# Contact resistivity of a thin n+ Si:P layer from transfer-length data

A phosphorus-doped n+ silicon epilayer of thickness 50 nm lies on an insulating boundary. Pairs of metal contacts of width $W$ = 1000 nm are separated by gaps $d$. The resistances $R$ below were made up for this exercise and rounded as measured data are.

| Gap $d$ (nm) | $R$ (Ω) |
|---|---|
| 200 | 23.5 |
| 300 | 31.4 |
| 400 | 39.3 |
| 600 | 55.5 |
| 800 | 71.5 |

The standard errors, also part of the exercise, are:

- 0.1 Ω for each resistance, independent from reading to reading
- 1 nm for the thickness
- 2 nm for an offset common to all gaps

**Task:** find the film resistivity $\rho$ and the specific contact resistivity $\rho_c$, with their errors.

## 1. Model and straight-line fit

The film has uniform, isotropic resistivity. The metal is an equipotential, the interface is ohmic with constant $\rho_c$, and current flows in the plane of length and thickness. Each contact is treated as semi-infinite and as independent of the other.

Far from a contact edge the current fills the film evenly. Each contact then acts as an extra film length $\ell$:

$$R=\frac{\rho}{Wt}\,(d+2\ell)=a+md .$$

Hence $\rho=mWt$ and $\ell=a/(2m)$. With $N=5$ readings, mean gap $\bar d$ and $S_{dd}=\sum(d_i-\bar d)^2$, least squares gives

$$m=\frac{\sum(d_i-\bar d)R_i}{S_{dd}},\qquad a=\bar R-m\bar d .$$

The results are:

- $m$ = 0.08012 Ω/nm and $a$ = 7.38 Ω
- sheet resistance $mW$ = 80.1 Ω per square
- $\rho$ = 4.01 × 10⁻⁴ Ω cm
- $\ell$ = 46.1 nm, so $\lambda=\ell/t$ = 0.922

Every reading lies within two standard errors of the line.

The one-dimensional transmission-line model (TLM) has $\ell=\sqrt{\rho_c t/\rho}$. It would return an apparent value

$$\rho_{c,\mathrm{app}}=\rho t\,\lambda^2,$$

here 1.70 × 10⁻⁹ Ω cm². This model ignores the voltage drop across the film thickness. The next two sections include it.

## 2. Perfect contact: conformal mapping

Measure lengths in units of $t$, with $X=x/t$ and $Y=y/t$. The film is the strip $0<Y<1$. Its bottom is insulating, and so is its top for $X<0$. The contact covers the top for $X>0$. Write the potential as $V=(\rho I/W)\,u$. Then $u$ obeys Laplace's equation, and a current $I$ arriving from the left requires

$$u\to\lambda-X\qquad (X\to-\infty).$$

First take $\rho_c=0$, so that $u=0$ on the contact. With $z=X+iY$, set

$$w=e^{\pi z},\qquad s=\sqrt{1+w},\qquad u=\frac1\pi\,\mathrm{Re}\,\ln\frac{s+1}{s-1}.$$

The map takes the strip to the upper half-plane of $w$, and then to the first quadrant of $s$. The boundary conditions hold for these reasons:

- On the contact $w<-1$, so $s$ is imaginary, $|s+1|=|s-1|$ and $u=0$.
- On each insulating boundary $s$ is real. The imaginary part of the logarithm is constant there, so no current crosses.
- Far to the left $w\to0$ and $s-1\to w/2$. The argument of the logarithm tends to $4/w$, so $u\to(2\ln2)/\pi-X$.

The extra length of a perfect contact is therefore $\lambda_0 t$, with

$$\lambda_0=\frac{2\ln 2}{\pi},\qquad R_{\mathrm{contact}}W=\lambda_0\,\rho .$$

Numerically $\lambda_0$ = 0.441. The TLM formula would assign this perfect contact an apparent resistivity of $\lambda_0^2\rho t$, where $\lambda_0^2$ = 0.195.

## 3. Contact with finite resistivity

Let $b=\rho_c/(\rho t)$. Ohm's law at the interface gives $\partial u/\partial Y=-u/b$ on the contact. Under the metal, the modes are $e^{-k_nX}\cos k_nY$ with

$$k_n\tan k_n=\frac1b,\qquad (n-1)\pi<k_n<(n-\tfrac12)\pi,\quad n=1,2,\dots$$

In the gap,

$$u=\lambda-X+\sum_{n\ge1}a_n e^{n\pi X}\cos n\pi Y .$$

The coefficients are taken as absolutely summable, which keeps the potential finite at the edge.

At $X=0$ both $u$ and $\partial u/\partial X$ are continuous. The modes under the metal are orthogonal in $Y$, so

$$\int_0^1\left(\frac{\partial u}{\partial X}+k_mu\right)\cos(k_mY)\,dY=0 .$$

Insert the gap expansion and use

$$\int_0^1\cos(n\pi Y)\cos(kY)\,dY=\frac{(-1)^n k\sin k}{k^2-n^2\pi^2}.$$

After division by $k_m\sin k_m$, the conditions say that the function

$$F(k)=-\frac1{k^2}+\frac{\lambda}{k}+\sum_{n\ge1}\frac{(-1)^na_n}{k-n\pi}$$

vanishes at every $k_m$. Compare it with

$$P(k)=-\frac1{k^2}\prod_{n\ge1}\frac{1-k/k_n}{1-k/(n\pi)} .$$

The ratio $F/P$ has no poles. On the circles $|k|=(N+\tfrac12)\pi$ with $N\to\infty$, $F$ tends to zero while $|P|$ stays above a constant times $1/|k|$. The ratio thus grows more slowly than $|k|$, and by Liouville's theorem it is constant. The behaviour at $k\to0$ fixes the constant at 1. The coefficients of $1/k$ then give

$$\lambda(b)=\sum_{n\ge1}\left(\frac1{k_n}-\frac1{n\pi}\right).$$

For $b\to0$, $k_n\to(n-\tfrac12)\pi$. The sum becomes $(2/\pi)(1-\tfrac12+\tfrac13-\dots)=(2\ln2)/\pi$, in agreement with the map.

An integral is easier to evaluate. The product formulas for $\cos k-bk\sin k$ and $\cos k$, taken at $k=i\xi$, give

$$1+b\,\xi\tanh\xi=\prod_{n\ge1}\frac{1+\xi^2/k_n^2}{1+\xi^2/[(n-\frac12)\pi]^2}.$$

Since $\int_0^\infty\ln(1+\xi^2/q^2)\,\xi^{-2}\,d\xi=\pi/q$ for $q>0$, the result is

$$\boxed{\lambda(b)=\frac{2\ln2}{\pi}+\frac1\pi\int_0^\infty\frac{\ln(1+b\,\xi\tanh\xi)}{\xi^2}\,d\xi}$$

The first term is the perfect-contact result. The second is the contribution of the interface.

## 4. What the TLM value contains

The TLM value exceeds the true one by $\rho_{c,\mathrm{app}}-\rho_c=\rho t\,(\lambda^2-b)$.

| $b=\rho_c/(\rho t)$ | $\lambda$ | $\lambda^2-b$ | Excess relative to $\rho_c$ (%) |
|---|---|---|---|
| 0.1 | 0.574 | 0.229 | 229 |
| 0.3 | 0.742 | 0.251 | 83.7 |
| 1 | 1.13 | 0.276 | 27.6 |
| 3 | 1.82 | 0.296 | 9.86 |
| 10 | 3.21 | 0.311 | 3.11 |

The offset $\lambda^2-b$ rises down the table, so subtracting the perfect-contact offset $\lambda_0^2\rho t$ does not suffice for these contacts.

The limit for large $b$ follows from the mode sum, regrouped as

$$\lambda=\frac1{k_1}-\sum_{n\ge1}\left(\frac1{n\pi}-\frac1{k_{n+1}}\right).$$

Expanding $k_1\tan k_1=1/b$ gives $1/k_1^2=b+\tfrac13+O(1/b)$. Each bracket is positive and smaller than $1/[b(n\pi)^3]$, so the sum is $O(1/b)$. Its product with $2/k_1$ vanishes as $b\to\infty$. Therefore $\lambda^2-b\to\tfrac13$.

The extra length $\lambda$, in units of the film thickness, is plotted against $b$ for the full result and for the TLM. Towards small $b$ the full curve levels off at the perfect-contact value $\lambda_0$, while the TLM curve keeps falling; towards large $b$ the two draw together. The measured $\lambda$ = 0.922 meets the full curve at a smaller $b$ than the TLM curve, so the TLM overestimates $\rho_c$.

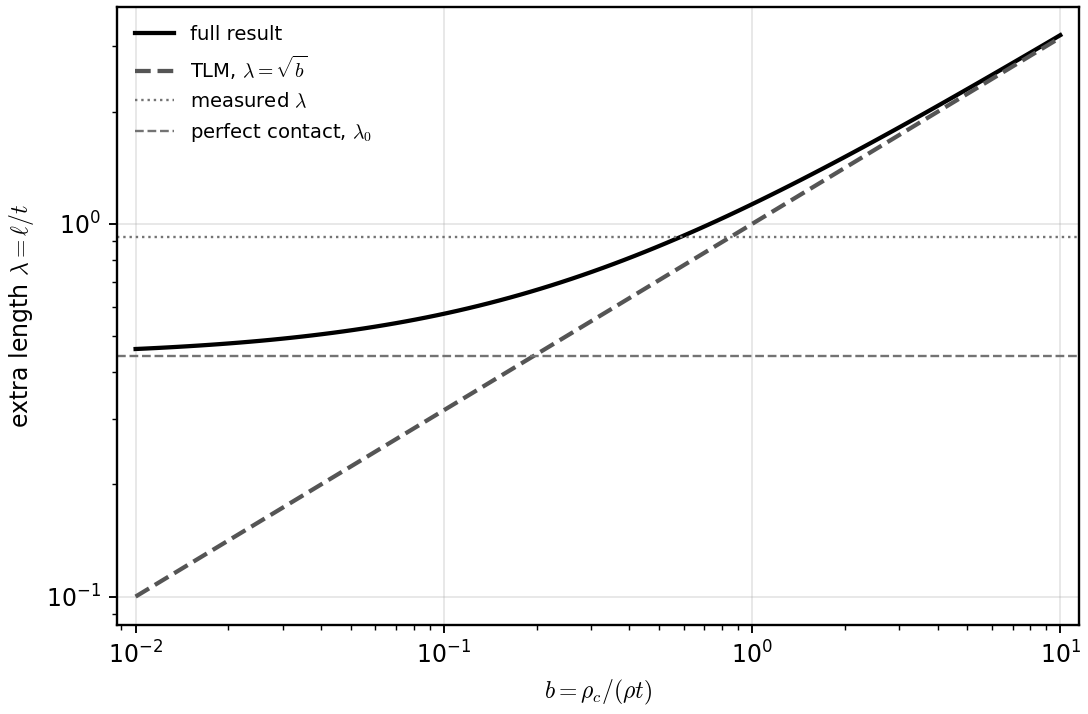

## 5. Inferring the contact resistivity

We need the root of $\lambda(b)=\lambda$ for the measured $\lambda$ = 0.9217. Newton's method uses

$$b_{j+1}=b_j-\frac{\lambda(b_j)-\lambda}{\lambda'(b_j)},\qquad
\lambda'(b)=\frac1\pi\int_0^\infty\frac{\tanh\xi}{\xi\,(1+b\,\xi\tanh\xi)}\,d\xi .$$

Start from the constant-offset estimate $b_0=\lambda^2-\lambda_0^2$ = 0.6548. The next values are 0.5827, 0.5843 and 0.5843. With $\rho t$ = 2.00 × 10⁻⁹ Ω cm²,

$$\rho_c=b\,\rho t$$

gives $\rho_c$ = 1.17 × 10⁻⁹ Ω cm². The TLM value is higher by 45.4 %. The constant-offset estimate is higher by 12.1 %.

The independence of the two contacts can be checked from the gap expansion. Its slowest mode decays as $e^{-\pi|x|/t}$. Across the narrowest gap this factor is 3.5 × 10⁻⁶.

## 6. How the data errors carry through

In terms of fitted quantities,

$$\rho_c=mW\,t^2\,b(\ell/t).$$

Define the sensitivity

$$S=\frac{\partial\ln\rho_c}{\partial\ln\ell}=\frac{\lambda}{b\,\lambda'(b)},$$

which is 2.81 here. The TLM relation $b=\lambda^2$ would give $S=2$. To first order, the three sources of error act as follows.

**Resistance readings.** Since $\ell=a/(2m)$,

$$\frac{\delta\rho_c}{\rho_c}=S\,\frac{\delta a}{a}+(1-S)\,\frac{\delta m}{m}.$$

For independent readings with standard error $\sigma_R$,

$$\sigma_a^2=\sigma_R^2\left(\frac1N+\frac{\bar d^{\,2}}{S_{dd}}\right),\quad
\sigma_m^2=\frac{\sigma_R^2}{S_{dd}},\quad
\mathrm{cov}(a,m)=-\frac{\bar d\,\sigma_R^2}{S_{dd}} .$$

The relative variance of $\rho_c$ is then

$$S^2\frac{\sigma_a^2}{a^2}+(1-S)^2\frac{\sigma_m^2}{m^2}+2S(1-S)\frac{\mathrm{cov}(a,m)}{am}.$$

Because $S>1$ and the covariance is negative, the last term adds to the error. The contribution is 4.4 %.

**Thickness.** At fixed $m$ and $\ell$, the factor $t^2$ contributes 2 and the argument $\ell/t$ contributes $-S$:

$$\frac{\delta\rho_c}{\rho_c}=(2-S)\frac{\delta t}{t}.$$

The magnitude is 1.6 %. In the TLM this term would vanish, because there $S=2$.

**Common gap offset.** If every true gap exceeds its stated value by $\delta d$, the slope is unchanged and the inferred $\ell$ is too large by $\delta d/2$. The inferred $\rho_c$ is therefore too large by the fraction $S\,\delta d/(2\ell)$. The contribution is 6.1 %, the largest of the three.

The three sources are taken as independent, so their squares add to a total of 7.7 %. For the resistivity, $\rho=mWt$ gives

$$\left(\frac{\sigma_\rho}{\rho}\right)^2=\left(\frac{\sigma_m}{m}\right)^2+\left(\frac{\sigma_t}{t}\right)^2 .$$

## Result

| Quantity | Value | Standard error |
|---|---|---|
| $\rho$ (Ω cm) | 4.01 × 10⁻⁴ | 8.08 × 10⁻⁶ |
| $\rho_c$ (Ω cm²) | 1.17 × 10⁻⁹ | 9.02 × 10⁻¹¹ |

The difference between the TLM value and the inferred $\rho_c$ exceeds three standard errors. The constant-offset estimate also misses the inferred value by more than one standard error. 